# Rydberg–Klein–Rees inversion as an Abel transform

The Rydberg–Klein–Rees (RKR) inversion recovers the potential of a diatomic molecule from its vibrational energies $G(v)$ and rotational constants $B(v)$. Two derivatives of the WKB quantisation rule give two Abel integral equations, whose solutions fix the two turning points.

## 1. Premises and conventions

**P1. Radial motion.** Two atoms of masses $m_1,m_2$ move in a single potential $V(r)$, with no electronic angular momentum. With reduced mass $\mu=m_1m_2/(m_1+m_2)$ and rotational quantum number $J$,

$$-\beta^2\frac{d^2\psi}{dr^2}+\left[V(r)+\frac{\beta^2\lambda}{r^2}\right]\psi=E\psi,\qquad \beta=\sqrt{\frac{\hbar^2}{2\mu}},\qquad \lambda=J(J+1).\tag{1}$$

**P2. Single well.** $V$ is smooth, with a minimum $V(r_e)=0$ of positive curvature. For $0<E<E_{\max}$ the region $V<E$ is one interval, bounded by turning points $0<r_1(E)<r_e<r_2(E)$. The slope $dV/dr$ is negative at $r_1$ and positive at $r_2$.

**P3. Quantisation.** The energies obey the first-order WKB rule

$$v+\frac12=\frac{1}{\pi\beta}\int\sqrt{E-V(r)-\frac{\beta^2\lambda}{r^2}}\;dr,\tag{2}$$

integrated between the zeros of the radicand. The rule is taken to define $E(v,\lambda)$ for real $v$ and real $\lambda\ge0$.

The data are two functions of continuous $v$, both in energy units, with $G$ counted from the bottom of the well:

$$G(v)=E(v,0),\qquad B(v)=\left.\frac{\partial E}{\partial\lambda}\right|_{v,\ \lambda=0}.\tag{3}$$

A dot denotes a derivative with respect to energy. Primes mark integration variables. All results hold under P1–P3, for $G(v)<E_{\max}$.

## 2. Two derivatives of the quantisation rule

Regard (2) as defining $v(E,\lambda)$ and differentiate under the integral. The moving limits contribute nothing, because the integrand vanishes there. The resulting inverse-square-root singularities are integrable, because the turning points are simple zeros by P2. At $\lambda=0$,

$$\dot v=\frac{1}{2\pi\beta}\int_{r_1}^{r_2}\frac{dr}{\sqrt{E-V(r)}},\tag{4}$$

$$\frac{\partial v}{\partial\lambda}=-\frac{\beta}{2\pi}\int_{r_1}^{r_2}\frac{dr}{r^2\sqrt{E-V(r)}}.$$

At fixed $v$ we have $\dot v\,dE+(\partial v/\partial\lambda)\,d\lambda=0$. By (3), $B\dot v=-\partial v/\partial\lambda$, so

$$B\,\dot v=\frac{\beta}{2\pi}\int_{r_1}^{r_2}\frac{dr}{r^2\sqrt{E-V(r)}}.\tag{5}$$

Three facts follow.

- By (4), $\dot v>0$. Hence $G(v)$ increases strictly and can serve as a change of variable.
- As $E\to0$ the integral in (2) vanishes. Hence $G(-\tfrac12)=0$.
- By (5) divided by (4), $B/\beta^2$ is a weighted mean of $r^{-2}$ over $[r_1,r_2]$. This interval shrinks to $r_e$ as $E\to0$, so $B_e\equiv B(-\tfrac12)=\beta^2/r_e^2$.

## 3. Reduction to Abel equations

Both integrals have the form $\int w(r)\,dr/\sqrt{E-V}$ with a positive weight $w$. Define

$$W(\varepsilon)=\int_{r_1(\varepsilon)}^{r_2(\varepsilon)}w(r)\,dr,\qquad W(0)=0,\qquad \dot W=w(r_2)\,\dot r_2-w(r_1)\,\dot r_1>0.$$

Split the integral at $r_e$. On each side $V$ is monotonic, so $\varepsilon=V(r)$ is an admissible variable. On the inner side $\varepsilon$ runs from $E$ to $0$, and on the outer side from $0$ to $E$. Adding the two parts,

$$\int_{r_1}^{r_2}\frac{w(r)\,dr}{\sqrt{E-V(r)}}=\int_0^E\frac{\dot W(\varepsilon)\,d\varepsilon}{\sqrt{E-\varepsilon}}.\tag{6}$$

The right side is the **Abel transform** of $\dot W$, in the convention

$$(\mathcal A\varphi)(E)=\int_0^E\frac{\varphi(\varepsilon)\,d\varepsilon}{\sqrt{E-\varepsilon}}.$$

The weights $w=1$ and $w=r^{-2}$ give $W=2f$ and $W=2g$ respectively, where

$$f=\frac{r_2-r_1}{2},\qquad g=\frac12\left(\frac1{r_1}-\frac1{r_2}\right).$$

Equations (4) and (5) become

$$\mathcal A\dot f=\pi\beta\,\dot v,\qquad \mathcal A\dot g=\frac{\pi}{\beta}\,B\,\dot v.\tag{7}$$

The right sides are known from the data. The unknowns are $f$ and $g$.

## 4. Inversion of the Abel transform

**Lemma.** For non-negative integrable $\varphi$,

$$(\mathcal A^2\varphi)(E)=\pi\int_0^E\varphi(\varepsilon)\,d\varepsilon.\tag{8}$$

**Proof.** The integrand of the double integral is non-negative, so Tonelli's theorem allows the order to be exchanged over the triangle $0<\varepsilon<E'<E$:

$$\int_0^E\frac{dE'}{\sqrt{E-E'}}\int_0^{E'}\frac{\varphi(\varepsilon)\,d\varepsilon}{\sqrt{E'-\varepsilon}}=\int_0^E d\varepsilon\,\varphi(\varepsilon)\int_\varepsilon^E\frac{dE'}{\sqrt{(E-E')(E'-\varepsilon)}}.$$

Put $E'=\varepsilon+(E-\varepsilon)\sin^2\theta$. Then $dE'=2(E-\varepsilon)\sin\theta\cos\theta\,d\theta$, and the square root equals $(E-\varepsilon)\sin\theta\cos\theta$. The inner integral is $\int_0^{\pi/2}2\,d\theta=\pi$, whatever $\varepsilon$ and $E$ are. ∎

**Laplace form.** Extend $\varphi$ by zero beyond $E_{\max}$. The transform $\mathcal A\varphi$ is the convolution of $\varphi$ with $E^{-1/2}$, and

$$\int_0^\infty e^{-sE}E^{-1/2}\,dE=\sqrt{\pi/s}\qquad(s>0).$$

By the convolution theorem, $\mathcal A$ multiplies the Laplace transform of $\varphi$ by $\sqrt{\pi/s}$, and $\mathcal A^2$ multiplies it by $\pi/s$. Division by $s$ corresponds to integration from zero, which gives (8) again. Thus $\mathcal A/\sqrt\pi$ is an integration of order one half.

## 5. The RKR formulas

The functions $\dot f$ and $\dot g$ are positive and integrable by Section 3, so the lemma applies. Act with $\mathcal A$ on both equations (7) and use $f(0)=g(0)=0$:

$$\pi f(E)=\pi\beta\int_0^E\frac{\dot v(E')\,dE'}{\sqrt{E-E'}},\qquad \pi g(E)=\frac{\pi}{\beta}\int_0^E\frac{B\,\dot v(E')\,dE'}{\sqrt{E-E'}}.$$

Substitute $E=G(v)$ and $E'=G(v')$, so that $\dot v\,dE'=dv'$. The lower limit becomes $v'=-\tfrac12$. Restoring $\beta$, $f$ and $g$ gives

$$\boxed{\,r_2-r_1=2\sqrt{\frac{\hbar^2}{2\mu}}\int_{-1/2}^{v}\frac{dv'}{\sqrt{G(v)-G(v')}}\,}\tag{9}$$

$$\boxed{\,\frac1{r_1}-\frac1{r_2}=2\sqrt{\frac{2\mu}{\hbar^2}}\int_{-1/2}^{v}\frac{B(v')\,dv'}{\sqrt{G(v)-G(v')}}\,}\tag{10}$$

Both integrals converge at $v'=v$, since $dG/dv>0$ there.

From the definitions, $r_1r_2=f/g$. With $r_2=r_1+2f$ this is a quadratic equation for $r_1$, whose positive root gives

$$r_1=\sqrt{f^2+f/g}-f,\qquad r_2=\sqrt{f^2+f/g}+f.\tag{11}$$

Each $v$ supplies two points of the curve, $V(r_1)=V(r_2)=G(v)$.

## 6. Consequences

**Uniqueness.** By (9)–(11), two potentials that satisfy P2 and share $G$ and $B$ coincide in the well below $E_{\max}$.

**Role of $B$.** The substitution used for (6) turns (2), at $\lambda=0$, into

$$v+\frac12=\frac{2}{\pi\beta}\int_0^E\dot f(\varepsilon)\sqrt{E-\varepsilon}\,d\varepsilon.$$

Wells with the same width $2f(\varepsilon)$ therefore have the same $G(v)$, wherever their midpoints lie. The function $G$ fixes the width, and $B$ then fixes the position.

**Condition on the data.** Differentiating the definitions of $f$ and $g$ gives $\dot r_2-\dot r_1=2\dot f$ and $\dot r_2/r_2^2-\dot r_1/r_1^2=2\dot g$. The solution is

$$\dot r_1=-\frac{2r_1^2\,(r_2^2\dot g-\dot f)}{r_2^2-r_1^2},\qquad \dot r_2=\frac{2r_2^2\,(\dot f-r_1^2\dot g)}{r_2^2-r_1^2}.$$

P2 demands $\dot r_1<0<\dot r_2$. For positive $\dot f$ and $\dot g$ this is equivalent to

$$r_1<r_*<r_2,\qquad r_*^2\equiv\dot f/\dot g.\tag{12}$$

Data that violate (12) belong to no potential satisfying P1–P3.

## 7. Closed form for quadratic $G$ and linear $B$

With $x=v+\tfrac12$ and positive constants $a,b,B_e,\alpha$, take

$$G=ax-bx^2,\qquad B=B_e-\alpha x.\tag{13}$$

Define

$$x_D=\frac{a}{2b},\qquad D=\frac{a^2}{4b},\qquad z=\sqrt{\frac GD},\qquad \eta=\frac{\alpha x_D}{B_e}.$$

Require $0<x<x_D$, so that $G$ increases, and $\eta<1$, so that $B>0$.

Put $y=x_D-x$. Then $G=D-by^2$ and $y=x_D\sqrt{1-z^2}$. In the integrands, $G(v)-G(v')=b(y'^2-y^2)$ and $B(v')=B_e(1-\eta+\eta y'/x_D)$. Two integrals are needed:

$$\int_y^{x_D}\frac{dy'}{\sqrt{y'^2-y^2}}=\operatorname{arcosh}\frac{x_D}{y}=\operatorname{artanh}z,\qquad \int_y^{x_D}\frac{y'\,dy'}{\sqrt{y'^2-y^2}}=x_Dz.$$

Equations (9) and (10) give

$$f=\frac{\beta}{\sqrt b}\operatorname{artanh}z,\qquad g=\frac{B_e}{\beta\sqrt b}\left[(1-\eta)\operatorname{artanh}z+\eta z\right].\tag{14}$$

**Single-well test.** From (14) and $r_e^2=\beta^2/B_e$,

$$r_*^2=\frac{r_e^2}{1-\eta z^2},\qquad r_1r_2=\frac{r_e^2}{1-\eta\,(1-z/\operatorname{artanh}z)}.$$

Comparing power series shows that $z<\operatorname{artanh}z<z/(1-z^2)$. Hence $r_e^2<r_1r_2<r_*^2$, which implies $r_1<r_*$ and $r_2>r_e$. Further,

$$r_2^2=r_1r_2+2fr_2>r_e^2\left(1+2z\sqrt{B_e/b}\right).$$

So $r_*<r_2$, and (12) holds, provided that

$$\frac{\eta z}{1-\eta z^2}<2\sqrt{\frac{B_e}{b}}.\tag{15}$$

The left side increases with $z$. A check at the highest level used therefore covers all lower energies.

**Morse well of equal width.** The potential $D\,[1-e^{-\kappa(r-r_e)}]^2$ has turning points

$$r^{\mathrm M}_{1}=r_e-\kappa^{-1}\ln(1+z),\qquad r^{\mathrm M}_{2}=r_e-\kappa^{-1}\ln(1-z).$$

Its width is $(2/\kappa)\operatorname{artanh}z$, which equals $2f$ for $\kappa=\sqrt b/\beta$. By Section 6 this Morse well has the $G(v)$ of (13).

## 8. Illustration: a model of the ground state of LiH

Take the masses 7.016 amu for ⁷Li and 1.008 amu for ¹H. Model the electronic ground state by (13), with these assumed round parameters:

- $a/hc$ = 1400 cm⁻¹ and $b/hc$ = 25 cm⁻¹;
- $B_e/hc$ = 7.5 cm⁻¹ and $\alpha/hc$ = 0.2 cm⁻¹.

The results below are those of this model.

The reduced mass is 0.8814 amu, so $\beta^2/hc$ = 19.13 cm⁻¹ Å². The minimum lies at $r_e=\beta/\sqrt{B_e}$ = 1.597 Å. The derived constants are $x_D$ = 28, $D/hc$ = 19600 cm⁻¹ and $\eta$ = 0.747.

At $v=10$ the left side of (15) is 1.069, below the right side, 1.095. The reconstructed curve is thus a single well up to this level. Equations (13), (14) and (11) give:

| $v$ | $G/hc$ (cm⁻¹) | $f$ (Å) | $g$ (Å⁻¹) | $r_1$ (Å) | $r_2$ (Å) |
|---|---|---|---|---|---|
| 0 | 693.75 | 0.1665 | 0.0647 | 1.446 | 1.779 |
| 1 | 2043.75 | 0.2929 | 0.1118 | 1.352 | 1.938 |
| 2 | 3343.75 | 0.3842 | 0.1439 | 1.294 | 2.063 |
| 5 | 6943.75 | 0.5998 | 0.2120 | 1.186 | 2.385 |
| 10 | 11943.75 | 0.9158 | 0.2909 | 1.081 | 2.912 |

Insert the two branches back into (2), (4) and (5) at $E=G(10)$. Numerical quadrature returns $v$ = 10.0000 and $B/hc$ = 5.4000 cm⁻¹, in agreement with the value 5.4000 cm⁻¹ from (13).

The Morse well with the same $G(v)$ and $r_e$ has $\kappa$ = 1.143 Å⁻¹. At $v=10$ its turning points are 1.092 Å and 2.924 Å. The RKR turning points are both displaced from these by $r_i-r_i^{\mathrm M}$ = -0.011 Å. This common displacement leaves the width unchanged and is fixed by $B(v)$ through (10).

Inserting (14) into (11) for continuous $v$ traces the whole well, which the figure shows for the LiH model up to $v=10$, with the tabulated turning points marked on the steep inner branch and the softer outer one. The Morse well with the same $G(v)$ and $r_e$ = 1.597 Å has the same width at every energy. The two curves nearly coincide on this scale, since their displacement at $v=10$ is only 0.011 Å against a width of 1.832 Å.

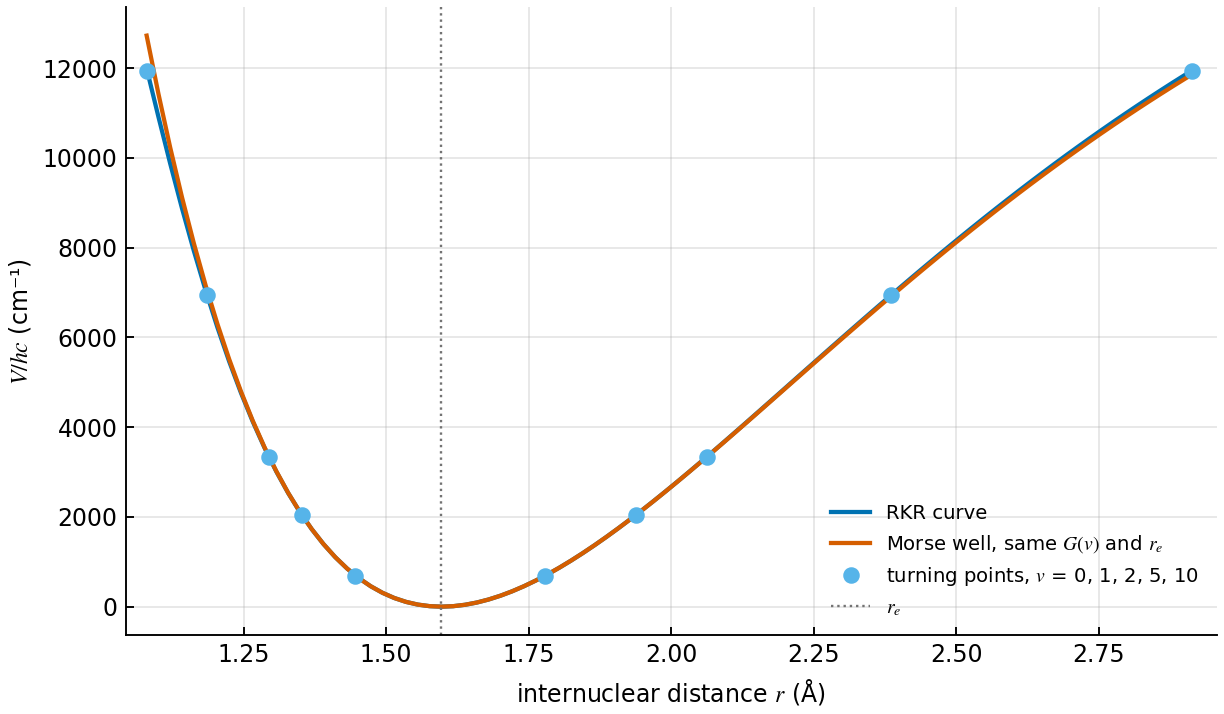

